# Why a donor at a barrier still binds its electron

**Problem.** A donor ion sits exactly on a flat, infinitely high barrier, and its electron can move on one side only. The wave function must vanish on the barrier, which keeps the electron away from the ion. Why does a bound state survive?

Use a model with one isotropic effective mass, uniform permittivity and no image charges; its round parameter values represent no particular material. The trial states are $e^{-r/\lambda}$ in the bulk and $z\,e^{-r/\lambda}$ at the barrier, where $r$ is the distance from the donor, $z$ the distance from the barrier and $\lambda$ the decay length. Zero is the lowest energy without the donor, in both cases.

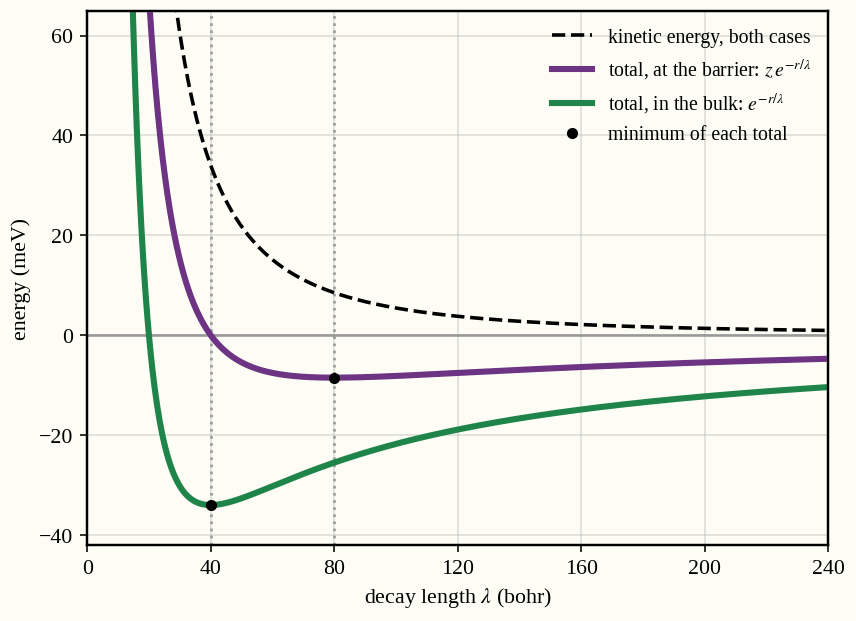

**Step 1: Measure the attraction.** Find where the purple curve crosses zero and call that decay length $\lambda_0$. The dashed curve there gives a kinetic energy of about 34 meV. The total is zero, so the attraction contributes −34 meV.

On the same vertical line, the green curve is at about −34 meV. The bulk attraction is therefore $-34-34=-68$ meV. The barrier has removed half the attraction.

**Step 2: Let the state spread.** Kinetic energy scales as $1/\lambda^2$, the Coulomb attraction as $1/\lambda$. At $2\lambda_0$, the barrier state has

$$
E=\frac{34}{4}-\frac{34}{2}=-8.5\ \text{meV}.
$$

Check this against the black dot on the purple curve. A trial state with energy below zero is enough to guarantee a bound state.

**Step 3: Weaken the attraction further.** Suppose only a fraction $f$ of the barrier attraction remained. Then, in meV,

$$
E=34\left(\frac{\lambda_0}{\lambda}\right)^2-34f\,\frac{\lambda_0}{\lambda},
$$

which is negative for every $\lambda>\lambda_0/f$. However small $f$ is, a sufficiently extended state is bound.

**Answer.** The bound state survives because spreading out reduces the kinetic cost faster than the Coulomb attraction. Halving the attraction makes the binding shallower, but cannot remove it.